# Nucleation rate on a dielectric mask when desorption limits the adatom density

**Conventions.** The mask is a square lattice with site density $N_0=1/a^2$, where $a$ is the site spacing. The flux $F$ is the number of adatoms supplied per mask area and time. All densities $n_j$ of clusters with $j$ atoms are numbers per area, and $n_1$ is the adatom density. The critical size $i$ is the size of the largest cluster that can dissolve; a cluster of $i+1$ atoms is a stable nucleus. Three energies enter, each counted positive:

- $E_a$ is the energy needed to desorb an adatom.
- $E_d$ is the barrier for an adatom hop, with $E_d<E_a$.
- $E_i$ is the energy needed to separate a critical cluster into $i$ isolated adatoms on the mask, so $E_1=0$.

Boltzmann's constant is $k$, and $T$ is the mask temperature.

## Problem 1. Adatom density

Adatoms arrive on an empty mask from time $t=0$ and desorb with mean residence time $\tau=\nu_a^{-1}\exp(E_a/kT)$. Losses to clusters are left out. Find $n_1(t)$ and its steady value.

**Solution.** The balance of arrival and desorption is

$$\frac{dn_1}{dt}=F-\frac{n_1}{\tau},\qquad n_1(0)=0 .$$

Its solution is

$$n_1(t)=F\tau\left(1-e^{-t/\tau}\right).$$

For $t\gg\tau$ the density becomes

$$n_1=F\tau=\frac{F}{\nu_a}\,e^{E_a/kT}.$$

This is the desorption-limited regime: the adatom density is set by flux and residence time.

## Problem 2. Density of critical clusters

Clusters of size $i$ exchange atoms with the adatoms fast enough to be in equilibrium with them. The layer is dilute, and the vibrational factors of an atom are the same in a cluster as in isolation. A cluster has $C_i$ distinct placements per lattice site. Find $n_i$ in terms of $n_1$, and find $C_2$ for nearest-neighbour dimers.

**Solution.** Take $M$ sites with $N_1$ adatoms and $N_i$ critical clusters. Measured from isolated adatoms, the one-particle partition functions are

$$q_1=M,\qquad q_i=M\,C_i\,e^{E_i/kT}.$$

With Stirling's formula the free energy of the dilute mixture is

$$\frac{\Phi}{kT}=\sum_{j=1,\,i}N_j\left[\ln\frac{N_j}{q_j}-1\right]\qquad(i\ge 2).$$

Forming one cluster changes $N_i$ by $+1$ and $N_1$ by $-i$. At the minimum of $\Phi$ this change costs no free energy:

$$\ln\frac{N_i}{q_i}-i\ln\frac{N_1}{q_1}=0 .$$

Dividing the particle numbers by the area gives Walton's relation,

$$\frac{n_i}{N_0}=C_i\left(\frac{n_1}{N_0}\right)^{i}e^{E_i/kT}.$$

It also holds for $i=1$, with $C_1=1$ and $E_1=0$.

A dimer occupies one nearest-neighbour bond. Each site has four bonds and each bond belongs to two sites, so there are two bonds per site and $C_2=2$.

## Problem 3. Diffusion and capture

An adatom hops at total rate $\Gamma=\nu_d\exp(-E_d/kT)$, with equal probability in the four lattice directions. A critical cluster captures adatoms at the rate $\sigma_iDn_1$, where $\sigma_i$ is a dimensionless capture number. Find the diffusion coefficient $D$ and the nucleation rate $J$ per area.

**Solution.** The hops are independent and have zero mean, so the cross terms between different hops average to zero. After a mean number $\Gamma t$ of hops of length $a$,

$$\langle r^2\rangle=a^2\Gamma t .$$

In two dimensions $\langle r^2\rangle=4Dt$, hence

$$D=\frac{a^2\Gamma}{4}=\frac{\nu_d}{4N_0}\,e^{-E_d/kT}.$$

Each capture by a critical cluster produces a cluster of $i+1$ atoms, which is stable by the definition of $i$. Multiplying the capture rate by the density of critical clusters gives

$$J=\sigma_i\,D\,n_1\,n_i .$$

## Problem 4. The nucleation rate

Combine the three results. Find the dependence of $J$ on $F$ and $T$ when $\sigma_i$, $C_i$, $N_0$, $\nu_a$ and $\nu_d$ are constants.

**Solution.** Inserting Walton's relation first,

$$J=\sigma_iC_i\,D\,N_0^{\,1-i}\,n_1^{\,i+1}\,e^{E_i/kT}.$$

Now $n_1=F\tau$ supplies $i+1$ factors of flux and $i+1$ factors of residence time, while $D$ supplies one hop barrier:

$$\boxed{J=\frac{\sigma_iC_i\,\nu_dN_0}{4}\left(\frac{F}{N_0\nu_a}\right)^{i+1}\exp\left[\frac{E_i+(i+1)E_a-E_d}{kT}\right]}$$

The two logarithmic slopes are

$$\frac{\partial\ln J}{\partial\ln F}=i+1,\qquad
\frac{\partial\ln J}{\partial(1/kT)}=E_i+(i+1)E_a-E_d\equiv E_J .$$

Writing $E_J=E_i+iE_a+(E_a-E_d)$ shows that $E_J>0$ for $E_i\ge0$ and $E_a>E_d$. At fixed $F$ the nucleation rate therefore falls when the mask is heated: the shorter residence time and the weaker clustering outweigh the faster diffusion.

## Problem 5. Conditions for the regime when $i=2$

Let dimers form at the rate $\sigma_1Dn_1^2$ per area, dissociate at the rate $\delta$ each, and grow into stable trimers at the rate $\sigma_2Dn_1$ each. Find the corrections to the boxed rate, which is called $J_0$ here.

**Solution.** In equilibrium, formation and dissociation balance. With $n_2^{\rm eq}$ from Walton's relation this fixes

$$\delta=\frac{\sigma_1Dn_1^2}{n_2^{\rm eq}} .$$

During deposition the steady dimer balance is

$$\sigma_1Dn_1^2=\delta n_2+\sigma_2Dn_1n_2 ,$$

so that

$$n_2=\frac{n_2^{\rm eq}}{1+\sigma_2n_2^{\rm eq}/(\sigma_1n_1)} .$$

The adatoms lose two atoms for each net dimer formed and one more for each trimer formed. In the steady state both events occur at the rate $J$, which gives

$$F=\frac{n_1}{\tau}+3J .$$

Set $x=n_1/(F\tau)$ and define

$$\varepsilon=\frac{\sigma_2}{\sigma_1}\,C_2\,\frac{F\tau}{N_0}\,e^{E_2/kT}.$$

Since $n_2^{\rm eq}/n_1$ is proportional to $n_1$, the two balances become

$$\frac{J}{J_0}=\frac{x^3}{1+\varepsilon x},\qquad 1=x+\frac{3J_0}{F}\,\frac{x^3}{1+\varepsilon x}.$$

For $\varepsilon\ll1$ and $3J_0/F\ll1$ they give $x\to1$ and $J\to J_0$.

Stable islands of density $N$ with capture number $\sigma_x$ add the loss $\sigma_xDNn_1$. Its ratio to the desorption loss $n_1/\tau$ is $\sigma_xDN\tau$, which must also be small compared with one.

## Problem 6. Germanium from germane on an SiO₂ mask

Germane at a partial pressure of 0.5 Pa and a fixed gas temperature of 300 K strikes an SiO₂ mask at 450 °C, that is 723.15 K. The molecular mass is 76.66 amu. A fraction $s$ of the incident molecules leaves one Ge adatom each; the hydrogen leaves without blocking sites. The critical size is $i=2$. The table defines a model of the mask, and every value in it is assumed.

| Assumed model parameter | Value |
|---|---|
| Fraction $s$ at the stated mask temperature | 10⁻⁴ |
| Site density $N_0$ | 10¹⁵ cm⁻² |
| Frequencies $\nu_a=\nu_d$ | 10¹³ s⁻¹ |
| Desorption energy $E_a$ | 0.7 eV |
| Hop barrier $E_d$ | 0.3 eV |
| Dimer binding energy $E_2$ | 0.8 eV |
| Capture numbers $\sigma_1=\sigma_2$ | 3 |
| Mean island capture number $\sigma_x$ | 10 |

Find (a) the nucleation rate, (b) the corrections of Problem 5 after 60 s, and (c) the probability that a square mask pad of side 10 µm is still free of nuclei at that time.

**Solution.** (a) Kinetic theory gives the incident flux of a gas with molecular mass $m$ at gas temperature $T_g$. The adatom supply is the fraction $s$ of it:

$$F=\frac{s\,p}{\sqrt{2\pi m kT_g}} .$$

This equals 8.69 × 10¹³ cm⁻² s⁻¹. The steps of Problems 1 to 3 then give:

| Quantity | Value |
|---|---|
| Residence time $\tau$ | 7.56 ns |
| Adatom density $n_1=F\tau$ | 6.57 × 10⁵ cm⁻² |
| Dimer density $n_2$ | 324 cm⁻² |
| Diffusion coefficient $D$ | 2.03 × 10⁻⁵ cm² s⁻¹ |

For $i=2$ and $C_2=2$ the boxed result reads

$$J=\frac{\sigma_2\nu_dN_0}{2}\left(\frac{F}{N_0\nu_a}\right)^3\exp\left[\frac{E_2+3E_a-E_d}{kT}\right].$$

The energy in the exponent is $E_J=$ 2.60 eV, and the rate is

$J=$ **1.30 × 10⁴ cm⁻² s⁻¹**.

The product $\sigma_2Dn_1n_2$ of the tabulated quantities gives the same value.

(b) The three small parameters are $\varepsilon=$ 4.94 × 10⁻⁴, $3J_0/F=$ 4.48 × 10⁻¹⁰ and, with $N=J_0t$, $\sigma_xDN\tau=$ 1.19 × 10⁻⁶. Solving the coupled balances of Problem 5 lowers the rate by 0.0494 %. The model is therefore in the desorption-limited regime during this deposition.

(c) Let nuclei form independently at the constant rate $J$ per area. Their number on a pad of area $A$ then follows a Poisson distribution with mean $JAt$. Here the mean is 0.778, and the probability of a clean pad is

$$P_0=e^{-JAt},$$

which equals 0.459.

## Problem 7. Pressure and temperature as controls

For the model of Problem 6, find the effect of (a) halving the germane pressure at fixed total dose $Ft$, with $s$ independent of pressure, and (b) heating the mask by 25 K, first at fixed $F$ and then at fixed germane pressure. For the last case let $s\propto\exp(-E_r/kT)$ with an assumed $E_r=$ 1.0 eV.

**Solution.** (a) Halving $p$ halves $F$, so $J\propto F^3$ falls by a factor of 8. The fixed dose doubles the time. The number of nuclei per area, $Jt$, thus falls by a factor of 4. For general $i$ it scales as $F^i$ at fixed dose. The clean-pad probability of Problem 6 rises to 0.823.

(b) Let $T'$ be the higher temperature. At fixed $F$,

$$\frac{J(T')}{J(T)}=\exp\left[\frac{E_J}{k}\left(\frac1{T'}-\frac1T\right)\right],$$

which equals 0.248. Heating suppresses nucleation.

At fixed pressure the supply itself changes as $F\propto\exp(-E_r/kT)$. Since $J$ contains $F^{i+1}$, the slope becomes

$$\left.\frac{\partial\ln J}{\partial(1/kT)}\right|_p=E_i+(i+1)(E_a-E_r)-E_d .$$

For the model this is −0.400 eV. The same heating now multiplies $J$ by 1.24, so nucleation increases.

The sign changes at

$$E_r^*=\frac{E_i+(i+1)E_a-E_d}{i+1},$$

which is 0.867 eV here. For $E_r<E_r^*$ heating at fixed pressure reduces the nucleation rate; for $E_r>E_r^*$ it raises the rate. The exponent $E_J$ in the boxed formula thus describes a temperature change at fixed adatom supply $F$, and the activation of germane decomposition must be added when the pressure is held fixed.

The plot below shows the nucleation rate relative to its value at 450 °C as the mask temperature changes, at fixed $F$ and at fixed germane pressure for three values of $E_r$, with the other model parameters of Problem 6 unchanged. The rate falls most steeply on heating at fixed $F$. At fixed pressure it falls more gently for the value of $E_r$ below $E_r^*$ and rises for the two values above it.

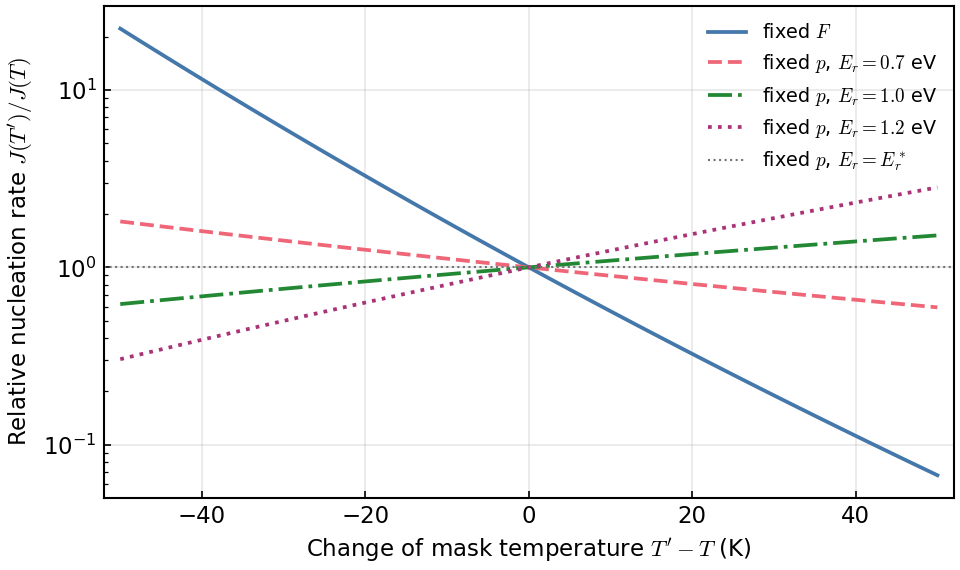

